\section{The level an access transistor can write}

A DRAM cell stores a high level by connecting its capacitor to a bit line through one n-channel transistor. The cell node is the source while it charges, so its rise lowers the gate-source voltage and, through the body effect, raises the threshold voltage. Charging ends when these two changes have used up the gate drive, or at the bit-line level if that is reached first. This tutorial derives the final level for any word-line voltage that turns the transistor on when the cell is empty, the word-line voltage that removes the loss, and the level behind several switches in series.

\subsection{Premises and conventions}

All node voltages are measured from ground. The word line is held at $V_G$, the bit line at its high level $V_{BL}>0$, and the p-type body at $-B$ with $B\ge 0$. The cell node has voltage $V$ and starts at $V=0$. Its capacitance $C$ is constant and leads to a fixed potential. The derivation uses these premises:
\begin{enumerate}
\item The body is uniformly doped with acceptor density $N_A$. Its depletion layer contains no mobile carriers and has a sharp edge. Across the gate stack the electrostatics is one-dimensional.
\item A point of the channel is described by its channel voltage $v$, which equals $V$ at the cell end and $V_{BL}$ at the bit-line end. Where the channel is inverted, the surface potential relative to the neutral body is $v+B+\phi$, with $\phi=2\phi_F$ and $\phi_F>0$ the Fermi potential of the body.
\item Where the charge balance would give a negative electron charge density in magnitude, the electron charge is set to zero. Subthreshold current is thereby excluded.
\item Electrons move by drift with constant mobility $\mu$ in a channel of width $W$ and length $L_c$. A pinched-off section is assigned zero length. The change of the charge stored in the channel is neglected in the current balance.
\item The cell node has no leakage, and the level sought is the one reached while the word line is still high.
\end{enumerate}

\subsection{Threshold voltage with body effect}

Let $\varepsilon_s$ be the permittivity of the semiconductor, $q_e$ the elementary charge and $C_{ox}$ the gate capacitance per area. In a depletion layer of thickness $d$, the field rises linearly from zero at the inner edge to $q_eN_Ad/\varepsilon_s$ at the surface. Its integral is the surface potential,
\begin{equation}
\psi_s=\frac{q_eN_Ad^2}{2\varepsilon_s}.
\end{equation}
Solving for $d$ gives the magnitude of the depletion charge per area:
\begin{equation}
Q_d=q_eN_Ad=\sqrt{2q_e\varepsilon_sN_A\,\psi_s}.
\end{equation}

The gate-body voltage is $V_G+B$. After subtraction of the flat-band voltage $V_{FB}$, it divides between the semiconductor and the gate insulator. With $Q_i$ the magnitude of the electron charge per area,
\begin{equation}
V_G+B-V_{FB}=\psi_s+\frac{Q_i+Q_d}{C_{ox}} .
\end{equation}
Insert $\psi_s=v+B+\phi$ and define $\gamma=\sqrt{2q_e\varepsilon_sN_A}/C_{ox}$. The back bias $B$ cancels outside the square root:
\begin{equation}
\frac{Q_i}{C_{ox}}=V_G-v-V_{FB}-\phi-\gamma\sqrt{v+B+\phi}.
\label{eq:charge}
\end{equation}

Now let $V_{T0}=V_{FB}+\phi+\gamma\sqrt{\phi}$, and define the threshold voltage at a source-body voltage $y\ge0$ as
\begin{equation}
V_T(y)=V_{T0}+\gamma\left(\sqrt{y+\phi}-\sqrt{\phi}\right).
\label{eq:vt}
\end{equation}
Equation \eqref{eq:charge} then reads $Q_i=C_{ox}\,q(v)$, with the local gate drive
\begin{equation}
q(v)=V_G-v-V_T(v+B).
\label{eq:q}
\end{equation}
The threshold voltage counts from the source, and its argument is the source-body voltage. For the cell node this argument is $V+B$.

Two further conditions are imposed. The transistor is an enhancement device, $V_{T0}>0$, and the word line can turn it on when the cell is empty, $V_G>V_T(B)$.

\subsection{Where the gate drive ends}

As $v$ increases, both $v$ and $V_T(v+B)$ increase, so $q(v)$ decreases strictly. At the lower end, $q(0)=V_G-V_T(B)>0$. At the upper end, $q(V_G)=-V_T(V_G+B)<0$. The continuous function $q$ therefore has one zero $V^*$ for $v\ge0$, and it lies between $0$ and $V_G$. Written out, the condition is
\begin{equation}
V^*=V_G-V_{T0}-\gamma\left(\sqrt{V^*+B+\phi}-\sqrt{\phi}\right).
\label{eq:implicit}
\end{equation}

The unknown appears linearly and under a root. Choose the root as the new unknown,
\begin{equation}
u=\sqrt{V^*+B+\phi}>0,\qquad V^*=u^2-B-\phi .
\end{equation}
Substitution into \eqref{eq:implicit} gives
\begin{equation}
u^2-B-\phi=V_G-V_{T0}-\gamma u+\gamma\sqrt{\phi}.
\end{equation}
Collecting terms yields a quadratic equation:
\begin{equation}
u^2+\gamma u-K=0,\qquad K=V_G-V_{T0}+B+\phi+\gamma\sqrt{\phi}.
\label{eq:quad}
\end{equation}

To find the sign of $K$, use \eqref{eq:vt} at $y=B$ to replace $V_{T0}$:
\begin{equation}
K=\left[V_G-V_T(B)\right]+B+\phi+\gamma\sqrt{B+\phi}>0.
\end{equation}
The product of the two roots is $-K<0$, so one root is positive and the other negative. Since $u$ is a positive square root, the physical root is
\begin{equation}
u^*=-\frac{\gamma}{2}+\sqrt{\frac{\gamma^2}{4}+K}.
\label{eq:u}
\end{equation}
The negative root would solve \eqref{eq:implicit} with the opposite sign in front of $\sqrt{V^*+B+\phi}$, which is a different equation.

The quadratic gives $u^{*2}=K-\gamma u^*$. Hence $V^*=K-\gamma u^*-B-\phi$, or explicitly
\begin{equation}
\boxed{V^*=V_G-V_{T0}+\gamma\sqrt{\phi}+\frac{\gamma^2}{2}-\gamma\sqrt{\frac{\gamma^2}{4}+K}}
\label{eq:vstar}
\end{equation}

For $\gamma\to0$ the formula becomes $V^*=V_G-V_{T0}$, the loss of one constant threshold. For $B=0$ and $V_G=V_{DD}$, equation \eqref{eq:implicit} describes a logic pass transistor with grounded body and its gate at the supply $V_{DD}$.

\subsection{From zero gate drive to the stored level}

It remains to show that the cell charges up to this voltage, or to the bit-line level if that is lower. Let $x$ run along the channel from the cell end to the bit-line end. The drift current toward the cell is
\begin{equation}
I=\mu W Q_i\frac{dv}{dx}.
\end{equation}
By premise 4 it is the same at every $x$. Integration over the channel, with $\beta=\mu WC_{ox}/L_c$, gives
\begin{equation}
I=\beta\left[G(V_{BL})-G(V)\right],\qquad G(v)=\int_0^v\max\{q(s),0\}\,ds.
\label{eq:current}
\end{equation}
The maximum expresses premise 3. If $V_{BL}>V^*$, the inverted channel ends where $v=V^*$, and the remaining voltage drops across the pinched-off section.

The function $G$ rises strictly up to $V^*$ and is constant above it. Define
\begin{equation}
V_H=\min(V_{BL},V^*).
\label{eq:vh}
\end{equation}
Then $G(V_{BL})=G(V_H)$, and the cell obeys
\begin{equation}
C\frac{dV}{dt}=\beta\left[G(V_H)-G(V)\right].
\label{eq:cell}
\end{equation}
The right-hand side is positive for $0\le V<V_H$ and zero at $V=V_H$. Its slope with respect to $V$ is bounded, so solutions are unique, and a rising solution cannot cross the constant solution $V=V_H$. The cell voltage is thus increasing and bounded, and it has a limit. A limit below $V_H$ would leave a charging rate above some positive constant at all times, which contradicts boundedness. The limit is therefore $V_H$.

Equation \eqref{eq:vh} is the complete result for a boosted word line. The quadratic sets the stored level as long as $V^*<V_{BL}$. Beyond that point the bit line sets it.

\subsection{How much boost is needed}

The full bit-line level is stored when $V^*\ge V_{BL}$. Because $q$ decreases strictly and vanishes at $V^*$, this is equivalent to $q(V_{BL})\ge0$. By \eqref{eq:q},
\begin{equation}
V_G\ge V_{G,\min}=V_{BL}+V_T(V_{BL}+B).
\label{eq:min}
\end{equation}
The required boost above the bit-line level is the threshold voltage at the full stored level. Using the threshold of an empty cell, $V_T(B)$, would set the word line too low when $\gamma>0$, since $V_T$ then increases with its argument.

A smaller boost recovers part of the loss. Differentiate \eqref{eq:quad} with respect to $V_G$ to get $(2u^*+\gamma)\,du^*/dV_G=1$, and use $dV^*=2u^*du^*$:
\begin{equation}
\frac{dV^*}{dV_G}=\frac{2u^*}{2u^*+\gamma}.
\label{eq:slope}
\end{equation}
For $\gamma>0$ this slope is less than 1. Each increment of word-line voltage raises $V^*$ by a smaller increment, because part of it pays for the higher threshold.

\subsection{Several switches in series}

Consider $N$ transistors in series between the bit line and the cell, for example an isolation switch followed by the access transistor. All gates are at $V_G$, all bodies at $-B$, and all devices share $V_{T0}$, $\gamma$ and $\phi$. Their current factors $\beta_k$ may differ. The nodes after the switches have voltages $V_1,\dots,V_N$ and capacitances $C_k$ to fixed potentials, and they start at zero. With $V_0=V_{BL}$, equation \eqref{eq:current} gives for $k<N$
\begin{equation}
C_k\frac{dV_k}{dt}=\beta_k\left[G(V_{k-1})-G(V_k)\right]-\beta_{k+1}\left[G(V_k)-G(V_{k+1})\right].
\label{eq:chain}
\end{equation}
For the last node, $k=N$, the second term is absent.

First, no node leaves the interval from $0$ to $V_H$. If a node is at $V_H$ while the others are in the interval, then $G$ at its neighbours is at most $G(V_H)$, and the right-hand side is not positive. If a node is at zero, the right-hand side is not negative.

Second, consider the steady state. The last node receives current through one switch, so the current through that switch is zero. The node before it then also receives zero net current through its own input switch, and so on back to the bit line. Consequently
\begin{equation}
G(V_N)=G(V_{N-1})=\dots=G(V_{BL})=G(V_H).
\end{equation}
Since $G$ is strictly increasing between $0$ and $V_H$, every node has $V_k=V_H$. The threshold loss occurs once, and further switches with the same gate voltage add none.

The condition on the gates matters. Suppose the degraded level $V_1=V^*$ drives the gate of another such transistor, whose drain is held at $V_1$ or higher, and suppose $V_1>V_T(B)$. The output $V_2$ of that transistor satisfies \eqref{eq:implicit} with $V_G$ replaced by $V_1$, so
\begin{equation}
V_1-V_2=V_T(V_2+B)\ge V_{T0}>0 .
\end{equation}
A degraded level used as a gate voltage costs a further threshold. The same level passed from drain to source does not.

\subsection{The level after a finite write time}

When $V^*\le V_{BL}$, the remaining deficit $\delta=V^*-V$ can be bounded at any time. Since $q(V^*)=0$,
\begin{equation}
q(v)=(V^*-v)+\left[V_T(V^*+B)-V_T(v+B)\right].
\end{equation}
For $0\le v\le V^*$ the bracket is not negative. The slope of $V_T$ is $\gamma/(2\sqrt{y+\phi})$, which is largest at the smallest argument, $y=B$. It follows that
\begin{equation}
V^*-v\le q(v)\le a\,(V^*-v),\qquad a=1+\frac{\gamma}{2\sqrt{B+\phi}} .
\end{equation}
Integrating from $V$ to $V^*$ bounds the current:
\begin{equation}
\frac{\beta}{2}\,\delta^2\le I\le\frac{a\beta}{2}\,\delta^2 .
\end{equation}
From $C\,d\delta/dt=-I$ one obtains $d(1/\delta)/dt=I/(C\delta^2)$, which lies between $\beta/(2C)$ and $a\beta/(2C)$. With $\delta=V^*$ at $t=0$, integration gives
\begin{equation}
\left(\frac{1}{V^*}+\frac{a\beta t}{2C}\right)^{-1}\le\delta(t)\le\left(\frac{1}{V^*}+\frac{\beta t}{2C}\right)^{-1}.
\label{eq:time}
\end{equation}
Both bounds fall as $1/t$ at long times, so the last part of the level is gained slowly.

\subsection{Numerical illustration: a boosted word line}

Take a model DRAM cell with a bit-line high level $V_{BL}=V_{DD}=$ 1.2 V and a body at $-B$ with $B=$ 0.5 V. The word line is boosted to $V_G=$ 1.8 V. The model transistor has the assumed parameters $V_{T0}=$ 0.6 V, $\phi=$ 0.9 V and $\gamma^2=$ 0.16 V, so that $\gamma=$ 0.40 V$^{1/2}$.

Equation \eqref{eq:quad} gives $K=$ 2.979 V, and \eqref{eq:u} gives $u^*=$ 1.538 V$^{1/2}$. The limiting level is
\begin{equation}
V^*=u^{*2}-B-\phi=0.964\ \mathrm{V}.
\end{equation}
This is below $V_{BL}$, so it is the stored level $V_H$. As a check, the threshold voltage at this level is $V_T(V^*+B)=$ 0.836 V, and subtracting it from the word-line voltage returns $V^*$.

The limit $V_H=\min(V_{BL},V^*)$ from \eqref{eq:vh} is plotted against the word-line voltage, with $V_{BL}=$ 1.2 V, $B=$ 0.5 V, $V_{T0}=$ 0.6 V, $\phi=$ 0.9 V and $\gamma=$ 0.40 V$^{1/2}$ held fixed. The stored level rises more slowly than the word-line voltage until it meets the bit-line level at $V_{G,\min}=$ 2.066 V. With the threshold fixed at its empty-cell value $V_T(B)$, the full level would seem to be reached already at 1.894 V.

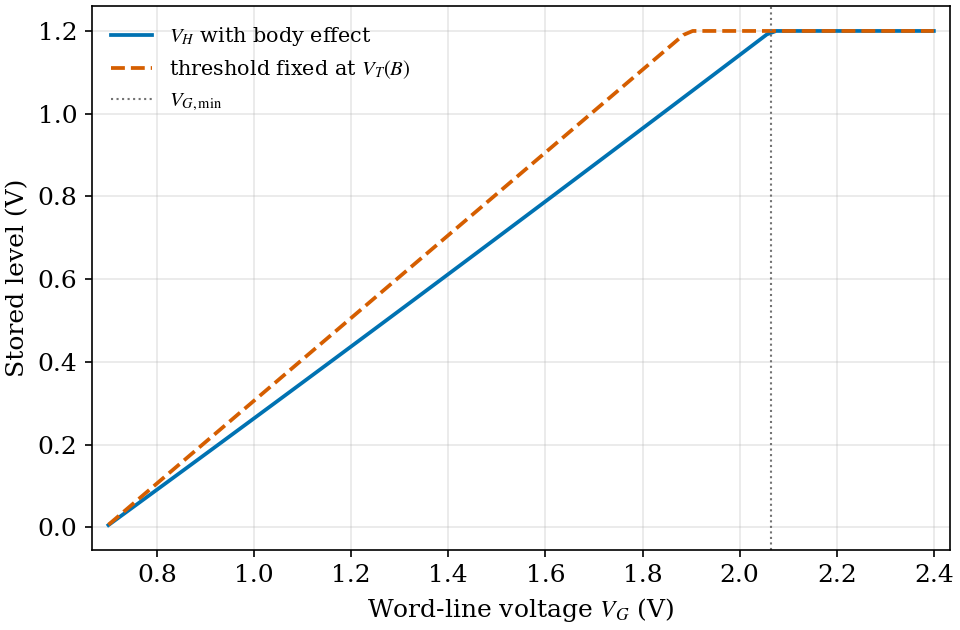

The table compares this word line with an unboosted one and with the minimum from \eqref{eq:min}.

\begin{center}
\begin{tabular}{lccc}
Word line & $V_G$ (V) & $V_T(V^*+B)$ (V) & Stored level (V)\\
\hline
At $V_{DD}$ & 1.200 & 0.763 & 0.437\\
Boosted & 1.800 & 0.836 & 0.964\\
Minimum for full level & 2.066 & 0.866 & 1.200
\end{tabular}
\end{center}

The boost of 0.600 V raises the stored level by 0.527 V, less than the boost itself, as \eqref{eq:slope} requires. The cell then holds 80.4\% of the bit-line level. A further 0.266 V on the word line would remove the remaining loss. An isolation switch with the same model parameters and the same gate and body voltages would leave the boosted result at 0.964 V.

For the write time, assume $C=$ 10 fF and $\beta=$ 50 $\mu$A/V$^2$. After 10 ns with the word line at 1.8 V, the bounds \eqref{eq:time} place the deficit $\delta$ between 33.0 mV and 38.4 mV. The cell voltage at that time lies between 0.926 V and 0.931 V, and it approaches the passed high level of 0.964 V if the word line stays on.